\section{Optimal split of the gate pitch between contact and spacers}

\subsection{Geometry and circuit model}

Consider a periodic row of transistors with gate pitch $P$ and gate length $L_g$. Each gap between neighbouring gates is filled by one source or drain contact of length $L_c$ and two insulating spacers, each of thickness $L_s$, all measured along the channel. With $P$ and $L_g$ fixed,
\begin{equation}
L_c+2L_s=S,\qquad S\equiv P-L_g .
\label{eq:budget}
\end{equation}
We seek the division of $S$ that minimises the delay of one transistor, the driver, discharging the gate of an identical transistor, the load. The premises are the following.
\begin{enumerate}
\item The driver is on, its gate is held at a fixed potential and its source metal is grounded. It acts as a linear resistance $R$, made of two equal contact resistances in series with a part $R_0\ge 0$. The part $R_0$ represents the channel and the regions under the spacers and is taken to be independent of the split.
\item Each contact is an equipotential metal on a uniform semiconductor layer of sheet resistance $R_{\mathrm{sh}}$. The interface is ohmic, with specific contact resistivity $\rho_c$ and width $W$; for a fin, $W$ is the contacted perimeter. The whole current of a contact passes through the edge that faces the driver's channel.
\item A gate and an adjacent contact form a parallel-plate capacitor of area $A$, gap $L_s$ and relative permittivity $\varepsilon_s$. All other capacitance is lumped into a constant $C_0\ge 0$ between the switching node and ground.
\item The source and drain of the load are held at fixed potentials, as is the neighbouring gate on the far side of the driver's drain contact, which belongs to a third transistor. The quantities $\rho_c$, $R_{\mathrm{sh}}$, $W$, $A$ and $\varepsilon_s$ do not depend on the split.
\end{enumerate}

The switching node consists of the drain metal of the driver and the gate of the load. If $C$ is its total capacitance to fixed potentials, its voltage $U$ obeys $C\,dU/dt=-U/R$ and decays as $e^{-t/RC}$. The time to reach any given fraction of the initial voltage is therefore proportional to
\begin{equation}
\tau=RC ,
\end{equation}
which is the quantity to be minimised.

\subsection{Resistance and capacitance}

Let $y$ run under a contact from the edge facing the channel, $y=0$, to the far edge, $y=L_c$. Let $I(y)$ be the current in the semiconductor along $+y$, and $V(y)$ the potential of the semiconductor relative to the metal. Ohm's law in the layer and charge conservation, with the interface current density $V/\rho_c$, give
\begin{equation}
\frac{dV}{dy}=-\frac{R_{\mathrm{sh}}}{W}\,I,\qquad
\frac{dI}{dy}=-\frac{W}{\rho_c}\,V .
\label{eq:line}
\end{equation}
Eliminating $V$ yields $d^2I/dy^2=I/L_T^2$, where $L_T=\sqrt{\rho_c/R_{\mathrm{sh}}}$ is the transfer length. The solution with $I(0)=I_0$ and $I(L_c)=0$ is
\begin{equation}
I(y)=I_0\,\frac{\sinh[(L_c-y)/L_T]}{\sinh(L_c/L_T)} .
\end{equation}
The second of Eqs.~\eqref{eq:line} then gives $V(0)$, and the resistance of one contact is
\begin{equation}
R_c=\frac{V(0)}{I_0}=\frac{\rho_c}{WL_c}\,u\coth u,\qquad u=\frac{L_c}{L_T}.
\label{eq:Rc}
\end{equation}
In the partial-fraction expansion
\begin{equation}
u\coth u=1+\sum_{n=1}^{\infty}\frac{2u^2}{u^2+n^2\pi^2}
\end{equation}
each term of the sum lies between zero and $2u^2/(n^2\pi^2)$. Since $\sum_{n\ge1} n^{-2}=\pi^2/6$, the sum lies between zero and $u^2/3$, so that
\begin{equation}
\frac{\rho_c}{WL_c}\le R_c\le\frac{\rho_c}{WL_c}+\frac{R_{\mathrm{sh}}L_c}{3W}.
\label{eq:bounds}
\end{equation}
We adopt the short-contact form $R_c=\rho_c/(WL_c)$, which is the limit of Eq.~\eqref{eq:Rc} for $L_c\ll L_T$; the effect of this step on the minimum delay is bounded below in Eq.~\eqref{eq:sandwich}. Adding the source and drain contacts to $R_0$ gives
\begin{equation}
R=R_0+\frac{a}{L_c},\qquad a=\frac{2\rho_c}{W}.
\label{eq:R}
\end{equation}

Four spacer capacitors join the switching node to fixed potentials: two between the drain contact of the driver and the gates on either side of it, and two between the gate of the load and its source and drain. Each contributes $\varepsilon_s\varepsilon_0A/L_s$, with $\varepsilon_0$ the vacuum permittivity. Hence
\begin{equation}
C=C_0+\frac{b}{L_s},\qquad b=4\varepsilon_s\varepsilon_0A .
\label{eq:C}
\end{equation}
By Eq.~\eqref{eq:budget}, a longer contact lowers $R$ but thins the spacers and raises $C$.

\subsection{The condition for the minimum}

Take $L_c$ as the independent variable on $0<L_c<S$, so that $dL_s/dL_c=-1/2$. The delay diverges at both ends of this interval and is smooth inside it, so it has an interior minimum at which its derivative vanishes. Differentiating $\ln\tau=\ln R+\ln C$ gives
\begin{equation}
\frac{d\ln\tau}{dL_c}
=-\frac{a/L_c^2}{R_0+a/L_c}+\frac12\,\frac{b/L_s^2}{C_0+b/L_s},
\end{equation}
and the minimum therefore obeys
\begin{equation}
\frac{a}{L_c\,(R_0L_c+a)}=\frac{b}{2L_s\,(C_0L_s+b)} .
\label{eq:condition}
\end{equation}
Define the share of the contacts in the resistance and the share of the spacers in the capacitance,
\begin{equation}
\eta_R=\frac{a}{R_0L_c+a},\qquad \eta_C=\frac{b}{C_0L_s+b}.
\end{equation}
Equation~\eqref{eq:condition} then reads
\begin{equation}
\frac{L_c}{2L_s}=\frac{\eta_R}{\eta_C}.
\label{eq:shares}
\end{equation}
At the optimum, the contact and the pair of spacers occupy lengths in the ratio of these two shares.

\subsection{Solution in closed form}

The shares depend on the lengths, so Eq.~\eqref{eq:shares} is implicit. To solve it, introduce
\begin{equation}
x=\frac{L_c}{S},\qquad r=\frac{R_0S}{a},\qquad c=\frac{C_0S}{2b}.
\end{equation}
Here $r$ is the ratio of $R_0$ to the resistance the contacts would have if each filled the whole length $S$, and $c$ is the ratio of $C_0$ to the capacitance the spacers would have if each pair filled it. With $L_s=(1-x)S/2$,
\begin{equation}
\tau=\frac{2ab}{S^2}\,f(x),\qquad
f(x)=\left(r+\frac1x\right)\left(c+\frac1{1-x}\right).
\end{equation}
Multiplying out and using $1/[x(1-x)]=1/x+1/(1-x)$ separates the two poles:
\begin{equation}
f(x)=rc+\frac{q^2}{x}+\frac{p^2}{1-x},\qquad
p=\sqrt{1+r},\quad q=\sqrt{1+c}.
\label{eq:poles}
\end{equation}
The second derivative, $f''=2q^2/x^3+2p^2/(1-x)^3$, is positive on $0<x<1$, so there is a single stationary point and it is the global minimum. Setting $f'=-q^2/x^2+p^2/(1-x)^2$ to zero and taking positive roots gives $q(1-x)=px$. With a star marking the optimum, $x^*=q/(p+q)$, or
\begin{equation}
L_c^*=\frac{S\sqrt{1+c}}{\sqrt{1+r}+\sqrt{1+c}},\qquad
L_s^*=\frac{S}{2}\,\frac{\sqrt{1+r}}{\sqrt{1+r}+\sqrt{1+c}} .
\label{eq:optimum}
\end{equation}
Substitution in Eq.~\eqref{eq:poles} gives $f(x^*)=rc+(p+q)^2$. Because $2ab\,rc/S^2=R_0C_0$, the minimum delay is
\begin{equation}
\tau^*=R_0C_0+\frac{2ab}{S^2}\left(\sqrt{1+r}+\sqrt{1+c}\right)^2 .
\label{eq:taumin}
\end{equation}
The cost of any other split follows by putting $f(x)-f(x^*)$ over the common denominator $x(1-x)$. The numerator is the perfect square $[q(1-x)-px]^2$, and so
\begin{equation}
\tau(x)-\tau^*=\frac{2ab}{S^2}\,(p+q)^2\,\frac{(x-x^*)^2}{x(1-x)} .
\label{eq:excess}
\end{equation}

\subsection{Consequences}

\paragraph{Dominant contacts and spacers.}
Since $q^2-p^2=c-r$ and $p+q\ge2$,
\begin{equation}
x^*-\frac12=\frac{c-r}{2(p+q)^2},\qquad
\left|x^*-\frac12\right|\le\frac{|c-r|}{8}.
\label{eq:offset}
\end{equation}
When the contact resistance dominates $R$ and the gate--contact capacitance dominates $C$, that is, for $r\ll1$ and $c\ll1$, the optimum tends to
\begin{equation}
L_c^*=\frac S2,\qquad L_s^*=\frac S4,\qquad \tau^*=\frac{8ab}{S^2}.
\label{eq:even}
\end{equation}
In this limit the split is independent of the contact resistivity and the spacer permittivity, because both enter $\tau=ab/(L_cL_s)$ through a common prefactor. Equation~\eqref{eq:offset} shows more generally that the even split, $x=1/2$, is optimal if and only if $r=c$. For arbitrary $r$ and $c$, Eq.~\eqref{eq:excess} gives its relative cost as
\begin{equation}
\frac{\tau(1/2)-\tau^*}{\tau^*}=\frac{(p-q)^2}{rc+(p+q)^2}.
\label{eq:penalty}
\end{equation}

\paragraph{Dependence on the parameters.}
The optimal ratio is $L_c^*/(2L_s^*)=q/p$. For $R_0>0$, lowering $\rho_c$ raises $r$ and moves length from the contact to the spacers. For $C_0>0$, lowering $\varepsilon_s$ raises $c$ and moves length the other way. Because $\partial\tau/\partial x=0$ at $x^*$, the derivative of $\tau^*$ with respect to a parameter equals that of $\tau$ at fixed $x$. At fixed $x$ the contact term of $R$ is proportional to $\rho_c/S$ and the spacer term of $C$ to $\varepsilon_s/S$, whence
\begin{equation}
\frac{\partial\ln\tau^*}{\partial\ln\rho_c}=\eta_R^*,\qquad
\frac{\partial\ln\tau^*}{\partial\ln\varepsilon_s}=\eta_C^*,\qquad
\frac{\partial\ln\tau^*}{\partial\ln S}=-(\eta_R^*+\eta_C^*),
\label{eq:sens}
\end{equation}
with $R_0$ and $C_0$ held constant.

\paragraph{Finite transfer length.}
Let $\tau_d=(R_0+2R_c)C$ be the delay with the distributed resistance of Eq.~\eqref{eq:Rc}. The lower bound in Eq.~\eqref{eq:bounds} gives $\tau_d(x)\ge\tau(x)\ge\tau^*$ for every $x$. The upper bound, applied at $x^*$, where $R$ has the value $R^*$, completes the chain
\begin{equation}
\tau^*\le\min_x\tau_d\le\tau_d(x^*)\le(1+\delta)\,\tau^*,\qquad
\delta=\frac{2R_{\mathrm{sh}}L_c^*}{3WR^*}.
\label{eq:sandwich}
\end{equation}
The split of Eq.~\eqref{eq:optimum} thus attains the minimum delay of the distributed model to within the fraction $\delta$.

\subsection{Numerical illustration}

Take a model of a silicon FinFET with silicon nitride spacers and a gate pitch $P=54$~nm. All other inputs are assumed, round parameters for one fin, so the results are those of the model. The gate length is $L_g=20$~nm, which leaves $S=34$~nm. The contacts have $\rho_c=0.2\ \Omega\,\mu\mathrm{m}^2$, $W=50$~nm and $R_{\mathrm{sh}}=100\ \Omega$ per square. The spacers have $\varepsilon_s=7$ and a plate area $A$ that is 60~nm high and 30~nm wide. The fixed parts are $R_0=2\ \mathrm{k}\Omega$ and $C_0=0.05$~fF.

Equations~\eqref{eq:R} and \eqref{eq:C} give $a=8\ \mathrm{k}\Omega\,\mathrm{nm}$ and $b=0.446\ \mathrm{fF\,nm}$. Hence $r=8.50$, $c=1.90$ and $x^*=0.356$. The optimum and the even split compare as follows.
\begin{center}
\begin{tabular}{lccccc}
\hline
Split & $L_c$ (nm) & $L_s$ (nm) & $R$ (k$\Omega$) & $C$ (fF) & $\tau$ (ps)\\
\hline
Optimal & 12.1 & 10.95 & 2.66 & 0.0908 & 0.2415\\
Even & 17.0 & 8.50 & 2.47 & 0.103 & 0.2532\\
\hline
\end{tabular}
\end{center}
Since $r>c$, the optimal contact is shorter than $S/2$: it accepts a higher resistance in return for a lower capacitance. The even split is slower by 4.9\%, as given by Eq.~\eqref{eq:penalty}. The shares at the optimum are $\eta_R^*=0.248$ and $\eta_C^*=0.449$, so by Eq.~\eqref{eq:sens} a small relative reduction of the spacer permittivity shortens the delay more than the same relative reduction of the contact resistivity, and $\partial\ln\tau^*/\partial\ln S=-0.697$.

The transfer length is $L_T=44.7$~nm, so $L_c^*/L_T=0.271$, and the bound of Eq.~\eqref{eq:sandwich} is $\delta=0.61\%$. Numerical minimisation of $\tau_d$ gives a contact length of 12.0~nm and a delay of 0.2430~ps, which lies within that bound above the closed-form value $\tau^*=0.2415$~ps obtained at $L_c^*=12.1$~nm.

The delay has a broad minimum to the left of the even split, rising towards short contacts as $R$ grows and towards long contacts as the spacers thin and $C$ grows. The figure shows $\tau$ and $\tau_d$ against $L_c$ for $S=34$~nm, with the other parameters fixed at the values above. The distributed result lies slightly above the short-contact form throughout, and the two minima nearly coincide.

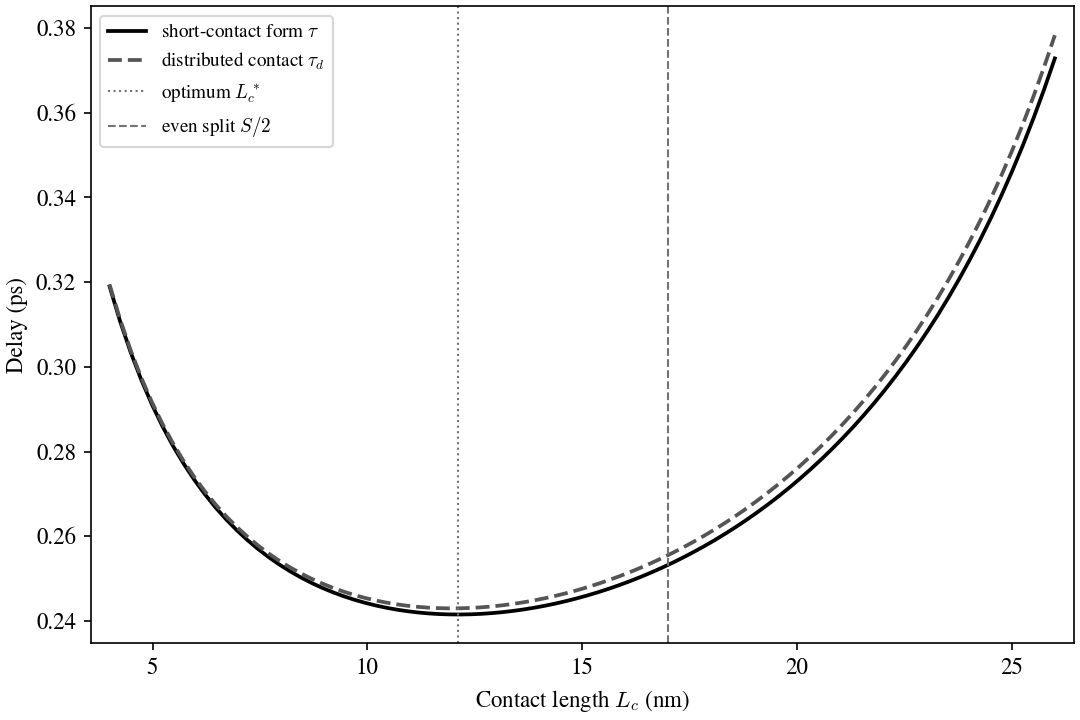

